# Pressure-drop oscillation with gas upstream of a boiling channel

A pump feeds an inlet plenum at a constant mass flow $\dot m_s$. The plenum holds liquid and trapped gas, and it feeds one boiling channel through a liquid-filled passage. The channel discharges to a reservoir at constant pressure $p_{out}$. The problems below find when small disturbances of this arrangement grow, and at what frequency growth sets in.

Conventions: all pressures are absolute, $\dot m$ is the mass flow leaving the plenum, and $\Delta p(\dot m)$ is the steady pressure drop from plenum to reservoir at fixed heating power and fixed inlet subcooling. Three quantities carry the result:

- the compliance $C=dm/dp$, the liquid mass the plenum takes up per unit rise of its pressure,
- the inertance $I$, the pressure difference needed per unit rate of change of mass flow,
- the slope $S=d(\Delta p)/d\dot m$ at the operating flow.

## Problem 1: Compliance of the trapped gas

A rigid plenum of volume $V_t$ contains liquid of constant density $\rho$ and a fixed mass of gas of volume $V$. The gas follows $pV^n=\text{const}$, and the liquid has the same pressure $p$. Find $C$ and the equation for $p(t)$.

**Solution.** The liquid mass is $m=\rho(V_t-V)$, so

$$C=\frac{dm}{dp}=-\rho\frac{dV}{dp}.$$

Differentiating $pV^n=\text{const}$ gives $dV/dp=-V/(np)$. Hence

$$C=\frac{\rho V}{np}.$$

An isothermal gas has $n=1$. The liquid mass changes at the rate inflow minus outflow, and $dm/dt=C\,dp/dt$, so

$$C\frac{dp}{dt}=\dot m_s-\dot m. \tag{1}$$

The compliance is positive: a higher pressure squeezes the gas and makes room for liquid.

## Problem 2: Inertance of the flow path

The passage between plenum and heated channel has length $\ell$ and constant cross-section $a$, and it is full of liquid. Assume that its losses, including those of its entrance and of any restrictor, follow their steady values $\Delta p_f(\dot m)$. Assume also that the heated channel stores no mass and has no inertia of its own, so that its drop follows the steady curve $\Delta p_h(\dot m)$. Find the equation for $\dot m(t)$.

**Solution.** The liquid has constant density and the passage has constant area, so the velocity $u=\dot m/(\rho a)$ is the same along the passage. With $p_1$ the pressure at the end of the passage, Newton's second law for the liquid column reads

$$\rho a\ell\frac{du}{dt}=a\left(p-p_1-\Delta p_f\right).$$

Insert $u$ and divide by $a$:

$$\frac{\ell}{a}\frac{d\dot m}{dt}=p-p_1-\Delta p_f(\dot m).$$

The heated channel supplies $p_1=p_{out}+\Delta p_h(\dot m)$. With $\Delta p=\Delta p_f+\Delta p_h$ this gives

$$I\frac{d\dot m}{dt}=p-p_{out}-\Delta p(\dot m),\qquad I=\frac{\ell}{a}. \tag{2}$$

## Problem 3: Equation for small disturbances

Linearise (1) and (2) about the steady state and find the condition on $s$ for disturbances proportional to $e^{st}$.

**Solution.** In the steady state both time derivatives vanish. Then $\dot m=\dot m_s$ and $p=p_{out}+\Delta p(\dot m_s)$. Write $\delta p$ and $\delta\dot m$ for small departures from these values. The supply flow and the outlet pressure are constant, so they drop out:

$$C\frac{d\,\delta p}{dt}=-\delta\dot m,\qquad I\frac{d\,\delta\dot m}{dt}=\delta p-S\,\delta\dot m.$$

For disturbances proportional to $e^{st}$ these become

$$Cs\,\delta p=-\delta\dot m,\qquad (Is+S)\,\delta\dot m=\delta p.$$

Multiply the second equation by $Cs$ and use the first to replace $Cs\,\delta p$. For $\delta\dot m\neq0$ the result is

$$ICs^2+SCs+1=0. \tag{3}$$

The product $IC$ has the unit s² and $SC$ has the unit s, so each term is a pure number.

## Problem 4: Stability criterion and threshold frequency

Use (3) with $I>0$ and $C>0$ to find the sign of $S$ for which disturbances grow. Find the frequency at the threshold and the motion on either side of it.

**Solution.** The roots are

$$s=\frac{-S\pm\sqrt{S^2-4I/C}}{2I}.$$

Their sum is $-S/I$ and their product is $1/(IC)>0$. Two cases follow.

1. If $|S|<2\sqrt{I/C}$, the roots are a complex pair $s=\sigma\pm i\omega$ with
$$\sigma=-\frac{S}{2I},\qquad \omega=\sqrt{\frac{1}{IC}-\frac{S^2}{4I^2}}.$$
2. If $|S|\ge2\sqrt{I/C}$, the roots are real. Their positive product gives them equal signs, and their sum gives them the sign of $-S$.

In both cases the disturbances decay for $S>0$ and grow for $S<0$. **The steady state is unstable when the pressure drop falls with rising flow.** At $S=0$ the roots are $\pm i/\sqrt{IC}$, so the threshold frequency is

$$f_0=\frac{1}{2\pi\sqrt{IC}}. \tag{4}$$

An energy-like quantity shows where the growth comes from. Let $E=\tfrac12C\,\delta p^2+\tfrac12I\,\delta\dot m^2$. The linearised equations give

$$\frac{dE}{dt}=-\delta p\,\delta\dot m+\delta\dot m\,(\delta p-S\,\delta\dot m)=-S\,\delta\dot m^2.$$

The exchange between gas and moving liquid cancels. What remains is the term with the slope $S$ of the total drop from plenum to reservoir, which drains $E$ if $S$ is positive and feeds it if $S$ is negative.

## Problem 5: Pressure drop of a boiling channel

The criterion needs $S$. A horizontal channel receives the power $Q$ uniformly along its length. Liquid enters with an enthalpy $\Delta h$ below saturation; the latent heat is $h_{fg}$ and the vapour density is $\rho_v$. Find $\Delta p(\dot m)$ and $S$ under these premises:

- liquid and vapour are in thermal equilibrium and move at the same velocity,
- fluid properties and the friction factor are constant,
- kinetic energy is left out of the energy balance, and the acceleration pressure drop is left out of $\Delta p$,
- an all-liquid flow would have the channel friction drop $B\dot m^2$, and the passage with its restrictor has the drop $\kappa B\dot m^2$.

**Solution.** Let $\zeta$ run from 0 to 1 along the heated length. Up to $\zeta$ the fluid gains the enthalpy $Q\zeta/\dot m$ per unit mass. Boiling starts where this equals $\Delta h$, at

$$\zeta=\mu,\qquad \mu=\frac{\dot m}{\dot m_*},\qquad \dot m_*=\frac{Q}{\Delta h}.$$

For $\mu<1$ the channel boils. Beyond $\zeta=\mu$ the vapour mass fraction is

$$x=\frac{Q\zeta/\dot m-\Delta h}{h_{fg}}=\frac{\Delta h}{h_{fg}}\left(\frac{\zeta}{\mu}-1\right).$$

At equal velocities, the specific volume of the mixture divided by that of the liquid is $1+(\rho/\rho_v-1)x$. At fixed mass flow and friction factor, the friction gradient is proportional to this volume. With

$$N=\left(\frac{\rho}{\rho_v}-1\right)\frac{\Delta h}{h_{fg}}$$

the channel drop is

$$\Delta p_h=B\dot m^2\left[\mu+\int_\mu^1\left(1+N\left(\frac{\zeta}{\mu}-1\right)\right)d\zeta\right]=B\dot m^2\left[1+\frac{N(1-\mu)^2}{2\mu}\right].$$

Add the passage drop and insert $\dot m=\mu\dot m_*$:

$$\Delta p=B\dot m_*^2\left[(1+\kappa)\mu^2+\frac N2\,\mu(1-\mu)^2\right]. \tag{5}$$

Since $d\dot m=\dot m_*\,d\mu$, the slope is

$$S=B\dot m_*\left[2(1+\kappa)\mu+\frac N2(1-\mu)(1-3\mu)\right]. \tag{6}$$

Both formulas hold for $\mu\le1$ and an exit vapour fraction $(\Delta h/h_{fg})(1/\mu-1)\le1$.

The second term of (6) is negative for $1/3<\mu<1$. There, more flow shortens the boiling length and lowers the vapour fraction, and this part of the drop falls.

## Problem 6: Flow window and restrictor

For which flows is $S<0$, and how large must $\kappa$ be so that no flow in the range of (6) has a negative slope?

**Solution.** Divide the bracket in (6) by $2\mu$. Then $S<0$ is equivalent to

$$1+\kappa<N\,g(\mu),\qquad g(\mu)=\frac{(1-\mu)(3\mu-1)}{4\mu}=1-\frac{3\mu}{4}-\frac{1}{4\mu}. \tag{7}$$

The derivative $g'=-3/4+1/(4\mu^2)$ vanishes at $\mu=1/\sqrt3$, and $g''=-1/(2\mu^3)<0$ makes this point the maximum. Its height is $1-\sqrt3/2$. It follows that no flow has $S<0$ if

$$1+\kappa\ge N\left(1-\frac{\sqrt3}{2}\right). \tag{8}$$

If (8) is violated, equality in (7) gives $3\mu^2-4q\mu+1=0$ with $q=1-(1+\kappa)/N$. The slope is negative between the roots

$$\mu_\pm=\frac{2q\pm\sqrt{4q^2-3}}{3}, \tag{9}$$

as far as this interval lies in the range of (6).

A restrictor in the liquid passage raises $\kappa$ and adds a positive term to $S$. At a given flow the threshold $S=0$ is reached at

$$\kappa_c=N\,g(\mu)-1. \tag{10}$$

## Problem 7: HFE-7100 loop with trapped gas in the inlet plenum

A single-channel cold plate for a processor package is fed from a plenum in which gas has been trapped. A model loop represents the HFE-7100 circuit. Its fluid properties and friction values are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Heating power $Q$ | 100 W | given |
| Supply flow $\dot m_s$ | 2.5 g/s | given |
| Outlet pressure $p_{out}$ | 100 kPa | given |
| Gas volume $V$ at the operating point | 10 cm³ | given |
| Passage length $\ell$ | 0.5 m | given |
| Passage cross-section $a$ | 10 mm² | given |
| Liquid density $\rho$ | 1400 kg/m³ | assumed |
| Vapour density $\rho_v$ | 10 kg/m³ | assumed |
| Latent heat $h_{fg}$ | 110 J/g | assumed |
| Inlet subcooling $\Delta h$ | 22 J/g | assumed |
| All-liquid channel drop $B\dot m_s^2$ | 0.4 kPa | assumed |
| Passage loss ratio $\kappa$ | 0.2 | assumed |

The gas is assumed isothermal, $n=1$. Decide whether the loop is stable, describe the motion after a small disturbance, and find the restrictor and the frequency at the threshold.

**Solution.**

*Slope.* The reference flow is $\dot m_*=Q/\Delta h=$ 4.55 g/s, so $\mu=$ 0.550. The exit vapour fraction is 0.164, inside the range of (6). The vapour parameter is $N=$ 27.8. Equation (6) gives

$S=$ −0.799 kPa s/g.

The slope is negative, so the steady state is unstable. By (9) the negative slope extends from 1.67 g/s to 4.13 g/s, and the supply flow lies between these limits.

*Compliance and inertance.* Equation (5) gives a total drop of 2.53 kPa and hence a plenum pressure of 103 kPa. With these values

- $C=\rho V/p=$ 0.137 g/kPa,
- $I=\ell/a=$ 50000 m⁻¹.

*Motion after a disturbance.* The limit $2\sqrt{I/C}$ is 1.21 kPa s/g, which exceeds $|S|$. The roots are complex, and the disturbance grows as an oscillation. Its growth rate is $\sigma=$ 7.99 s⁻¹, so the amplitude rises by a factor $e$ in 0.125 s. Its frequency is $\omega/(2\pi)=$ 1.45 Hz.

*Role of the gas volume.* At this operating point the roots turn real when $C$ reaches $4I/S^2$, which corresponds to a gas volume of 23.0 cm³. From that volume upwards a small disturbance grows without oscillating in the linear equations. Below it, a smaller gas volume raises the frequency and leaves $\sigma=-S/(2I)$ unchanged. With constant supply flow, venting part of the gas therefore does not make this loop stable.

*Threshold.* Keep the flow and the heating power, and close a restrictor in the liquid passage. Equation (10) places the threshold at $\kappa_c=$ 2.70. The plenum pressure is then 104 kPa. The same gas mass at the same temperature now occupies 9.90 cm³, and the compliance is 0.134 g/kPa. Equation (4) gives the threshold frequency

$f_0=$ 1.94 Hz.

*Stable setting.* Condition (8) asks for $\kappa\ge$ 2.72 if no flow is to have a negative slope. Choose $\kappa=$ 3. At the supply flow the slope becomes 0.0972 kPa s/g, which is positive, and small oscillations decay at the rate $S/(2I)=$ 0.972 s⁻¹. The change of restrictor adds 1.12 kPa to the steady pressure drop.

The steady pressure drop $\Delta p$ from plenum to reservoir is plotted against the mass flow $\dot m$ for the original and the chosen restrictor, with the heating power held at 100 W and the inlet subcooling at 22 J/g. For $\kappa=$ 0.2 the supply flow lies on the falling part of the curve, between its maximum and its minimum. For $\kappa=$ 3 the drop is larger and rises with flow over the whole range shown.

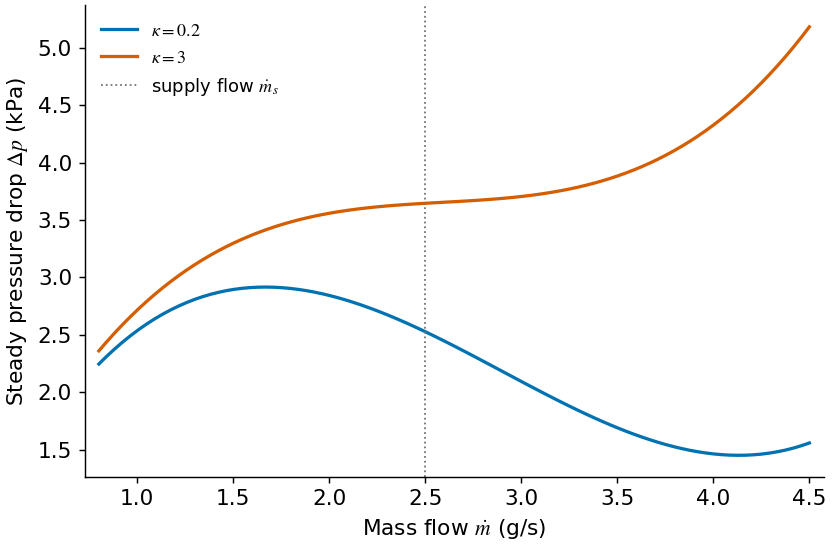

The model loop thus passes from growing to decaying oscillations through its slope $S$, while the trapped gas and the liquid column set the frequency at the crossing.